Appendix: Error bound on the parabolic double-gate scale length

The scale length λ of a double-gate sheet is the distance over which a potential disturbance from source or drain falls by a factor e along the channel. The problems below find λ from the two-dimensional Laplace equation, compare it with the value from a parabolic potential profile, and bound the difference.

Conventions and premises. The sheet has thickness t and absolute permittivity ε_s. The coordinate x runs along the channel, and y runs across it from the mid-plane, so the surfaces lie at y = ±t/2. Each surface faces a gate through an insulator of capacitance C_i per area. Both gates are held at fixed potential. The function ψ(x, y) is the deviation of the potential from its long-channel profile. Fixed charge cancels in this difference, and changes of mobile and interface charge are left out, so ψ obeys ∂²ψ/∂x² + ∂²ψ/∂y² = 0 in the sheet. The insulator is taken to carry field across its thickness and none along the channel. Two dimensionless quantities recur:

B = C_i t/(2ε_s),  u = t/(2λ).

Problem 1. The scale length of the sheet

State the boundary conditions on ψ, and find the equation for the largest decay length λ.

Solution. The gate potential is fixed, so the deviation vanishes at the gate and equals ψ at the surface. The insulator therefore carries the displacement C_i ψ from the surface to the gate. Continuity of the normal displacement gives

−ε_s ∂ψ/∂y = C_i ψ at y = +t/2,
+ε_s ∂ψ/∂y = C_i ψ at y = −t/2.

Insert ψ = f(y) exp(−κx). The Laplace equation becomes f″ = −κ² f. With the two surface conditions this is a self-adjoint eigenvalue problem, so κ² is real and f can be chosen real. Multiplication by f and integration by parts across the sheet give

κ² ∫f² dy = ∫(f′)² dy + (C_i/ε_s)[f(t/2)² + f(−t/2)²].

The right side is positive: the first term vanishes for constant f alone, and then the second does not. Hence κ² > 0, and each mode has a real decay length 1/κ. By the mirror symmetry of the sheet, the modes can be taken as even or odd in y.

For an even mode, f = cos(κy). With κ = 1/λ, the surface condition reads (ε_s/λ) sin u = C_i cos u. Multiplication by t/(2ε_s cos u) gives

u tan u = B.  (1)

On 0 < u < π/2 the left side has the derivative tan u + u/cos²u > 0 and rises from 0 to infinity. Equation (1) thus has one root there for each positive B.

For an odd mode, f = sin(κy), and the same steps give u cot u = −B. This needs cot u < 0, hence u > π/2. Any further even root also lies above π/2. The root of (1) in 0 < u < π/2 is therefore the smallest of all, and λ = t/(2u) with this root is the largest decay length. From here on, u and λ denote these values.

Problem 2. The parabola closed at the centre

Replace the profile across the sheet by a parabola, ψ = φ(x) + a(x) y². Use the surface condition to eliminate a, and impose the Laplace equation on the mid-plane. Find the resulting scale length λ_p.

Solution. At y = t/2 the slope is a t and the potential is φ + a t²/4. The surface condition is

−ε_s a t = C_i (φ + a t²/4),

which gives

a = −C_i φ/(ε_s t + C_i t²/4).

On the mid-plane the Laplace equation reads φ″ + 2a = 0. With a inserted, it takes the form φ″ = φ/λ_p², where

λ_p² = −φ/(2a) = ε_s t/(2C_i) + t²/8.  (2)

The first term is the product of the insulator's elastance 1/C_i and ε_s t/2. The second accounts for the potential drop inside the sheet.

Problem 3. The same parabola closed by averaging

Keep the parabola and its surface condition, but impose the Laplace equation on average over the thickness instead of on the mid-plane. Find the scale length λ_a.

Solution. Let m(x) be the mean of ψ over the thickness and σ(x) its value at either surface. Integration of the Laplace equation from −t/2 to t/2, with the surface slopes ∓C_i σ/ε_s, gives

t m″ = 2C_i σ/ε_s.  (3)

This step holds for any even profile. The parabola is now needed to relate m to σ. Its mean is m = φ + a t²/12, and its surface value is σ = φ + a t²/4, so m = σ − a t²/6. The surface condition gives a = −C_i σ/(ε_s t). Hence

m = σ [1 + C_i t/(6ε_s)].

Elimination of σ from (3) gives m″ = m/λ_a² with

λ_a² = ε_s t m/(2C_i σ) = ε_s t/(2C_i) + t²/12.  (4)

One and the same parabola thus yields two scale lengths. They differ in the coefficient of t² alone, because the parabola does not satisfy the Laplace equation at every y.

Problem 4. The coefficient of the sheet term

Equations (2) and (4) both have the form ε_s t/(2C_i) + c t²/4, with c = 1/2 and c = 1/3. Write the λ of Problem 1 in this form, and find the range of c.

Solution. From the definitions, λ² = t²/(4u²) and ε_s t/(2C_i) = t²/(4B). Therefore

λ² = ε_s t/(2C_i) + c t²/4,  c = 1/u² − 1/B.  (5)

With B = u tan u from (1), the coefficient becomes a function of u:

c(u) = 1/u² − (cot u)/u.

The partial-fraction expansion of the cotangent, valid when u is not a multiple of π, is

u cot u = 1 − Σ 2u²/(n²π² − u²), with the sum over n = 1, 2, 3, …

It turns the coefficient into

c(u) = Σ 2/(n²π² − u²).  (6)

On 0 < u < π/2 every term is positive and increases with u, so c increases with u. By (1), u increases with B, so c also increases with B. Its range follows from the two ends.

As C_i → 0, u → 0, and (6) gives c → (2/π²) Σ 1/n² = (2/π²)(π²/6) = 1/3.

As C_i → ∞, u → π/2, where the cotangent vanishes, and c → 4/π².

For every finite positive C_i,

1/3 < c < 4/π².  (7)

In decimals the limits are 0.3333 and 0.4053. The coefficient is not a constant of the geometry: it depends on C_i through B. If the limits C_i → 0 and C_i → ∞ are included, the inequality signs in (7) become ≤.

Problem 5. The error bound

Show that the centre parabola overestimates λ for every positive C_i, and find the smallest upper bound on λ_p/λ that holds for all C_i. Find the corresponding bound for λ_a.

Solution. The centre parabola has c = 1/2. Since 4/π² < 1/2, (7) gives λ_p > λ. For the size of the excess, divide (2) by λ² = t²/(4u²) and use (1):

λ_p²/λ² = u² (1/B + 1/2) = u cot u + u²/2.  (8)

The derivative of the right side with respect to u is

cot u − u/sin²u + u = cot u (1 − u cot u).

On 0 < u < π/2 the cotangent is positive, and tan u > u makes the bracket positive as well. The ratio therefore increases with u, from 1 at u → 0 to π²/8 at u → π/2. Hence

1 < λ_p/λ < π/√8.  (9)

The upper limit equals 1.111, so the centre parabola overestimates λ by less than 11.1 %. The ratio approaches this limit as C_i → ∞, so no smaller number bounds it for all C_i.

For the averaged parabola, (4) and (5) give

λ_a²/λ² = 1 − u² (c − 1/3).

Both u² and c − 1/3 are positive and increase with u, so the ratio decreases from 1 to 1 − (π²/4)(4/π² − 1/3) = π²/12. Hence

π/√12 < λ_a/λ < 1.  (10)

The lower limit equals 0.9069. The two closures of the parabola therefore enclose λ: λ_a < λ < λ_p.

The bound carries over to channel lengths. The mode of Problem 1 falls by a factor G > 1 over the distance λ ln G. If λ_p replaces λ, this distance is overestimated by the same factor λ_p/λ, which (9) bounds.

Problem 6. A bound for a known capacitance

Find a bound on λ_p/λ that uses B but does not need the root of (1). Then decide which closure of the parabola lies closer to λ.

Solution. From (2) and (5), λ_p²/λ² = (1/B + 1/2)/(1/B + c). This decreases as c increases, so the lower limit c = 1/3 gives an upper bound:

λ_p/λ < √[(6 + 3B)/(6 + 2B)] = √[1 + B/(6 + 2B)].  (11)

Since √(1 + z) < 1 + z/2 for z > 0, the relative error satisfies

λ_p/λ − 1 < B/(12 + 4B).  (12)

The upper limit c = 4/π² gives a lower bound in the same way:

λ_p/λ > √[(1/B + 1/2)/(1/B + 4/π²)].  (13)

Bound (11) increases with B. It equals π/√8 at B = 6q/(1 − 2q) with q = π²/8 − 1, which is B = 2.63. Below this value (11) is tighter than (9), and above it (9) is tighter.

To compare the closures, factor the differences of squares:

λ_p − λ = (1/2 − c) t²/[4(λ_p + λ)],
λ − λ_a = (c − 1/3) t²/[4(λ + λ_a)].

Their ratio is

(λ_p − λ)/(λ − λ_a) = [(1/2 − c)/(c − 1/3)] × [(λ + λ_a)/(λ_p + λ)].

The first factor decreases with c, so by (7) it exceeds its value at c = 4/π², which is 1.32. By (9) and (10), the second factor exceeds (1 + π/√12)/(1 + π/√8) = 0.903. The product of these two numbers is 1.19, which is greater than 1. The averaged parabola is therefore closer to λ than the centre parabola for every positive C_i.

B alone determines the ratios λ_p/λ and λ_a/λ, which are plotted against it together with bound (11) and the limits from (9) and (10). Both ratios start near 1 at small B and separate towards their limits, with the averaged parabola always closer to 1. Bound (11) stays near λ_p/λ at small B and crosses the constant bound π/√8 at B = 2.63.

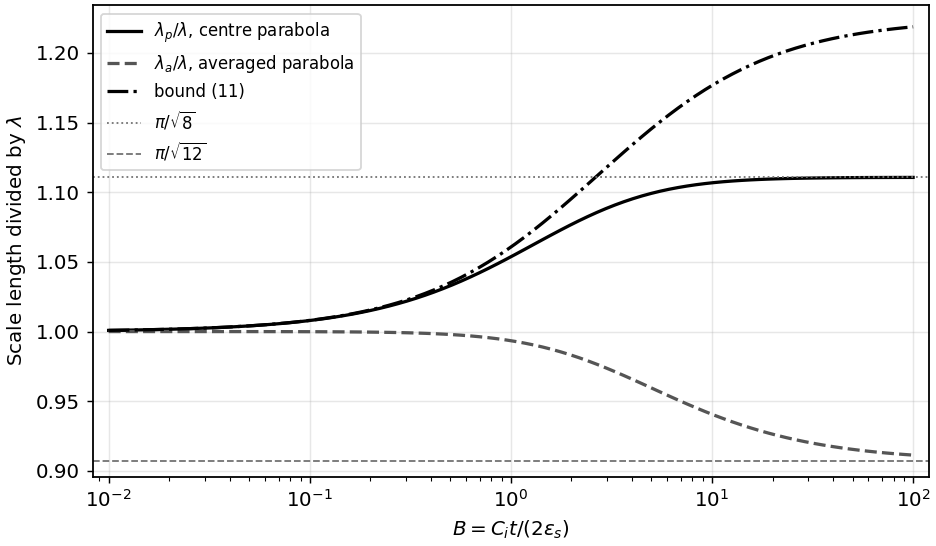

Problem 7. A silicon sheet between two oxide layers

A silicon sheet of thickness 4 nm has 1 nm of SiO₂ and a gate on each side. Find λ, the error of the centre parabola, and the effect of this error on the distance over which the mode falls by a factor 100.

Solution. The sheet is assigned the static relative permittivity of bulk silicon, 11.7 at 300 K (compiled value, Ioffe Institute). The oxide is assigned an assumed relative permittivity of 4. With a planar insulator of thickness t_i and permittivity ε_i, C_i = ε_i/t_i. The results below belong to this model.

First, the dimensionless capacitance is

B = ε_i t/(2ε_s t_i) = 0.6838.

This lies below the crossover value of Problem 6, so (11) is tighter than (9). Before any root is sought, (13) and (11) place λ_p/λ between 1.025 and 1.045. The simpler form (12) limits the error to 4.64 %.

Next, the two parts of the squared scale length are

ε_s t/(2C_i) = 5.850 nm²,
t²/4 = 4.000 nm².

The root of u tan u = B in 0 < u < π/2 is u = 0.7435, and λ = t/(2u). The coefficient from (5) is c = 0.3463, within the range (7). The scale lengths compare as follows.

Source | c | scale length (nm)
Averaged parabola, (4) | 1/3 | 2.680
Laplace equation, (1) | 0.3463 | 2.690
Upper limit of c, (7) | 4/π² | 2.733
Centre parabola, (2) | 1/2 | 2.802

The centre parabola overestimates λ by 4.16 %, and the averaged parabola underestimates it by 0.359 %. The first error agrees with both bounds found in advance.

Finally, the mode falls by a factor 100 over the distance λ ln 100 = 12.39 nm. The centre parabola gives 12.90 nm, which is 0.516 nm too long. At the correct distance it predicts a fall by a factor 83.2 instead of 100. For this sheet the centre parabola thus overstates the reach of source and drain, and the error in length stays within the limit set by (11).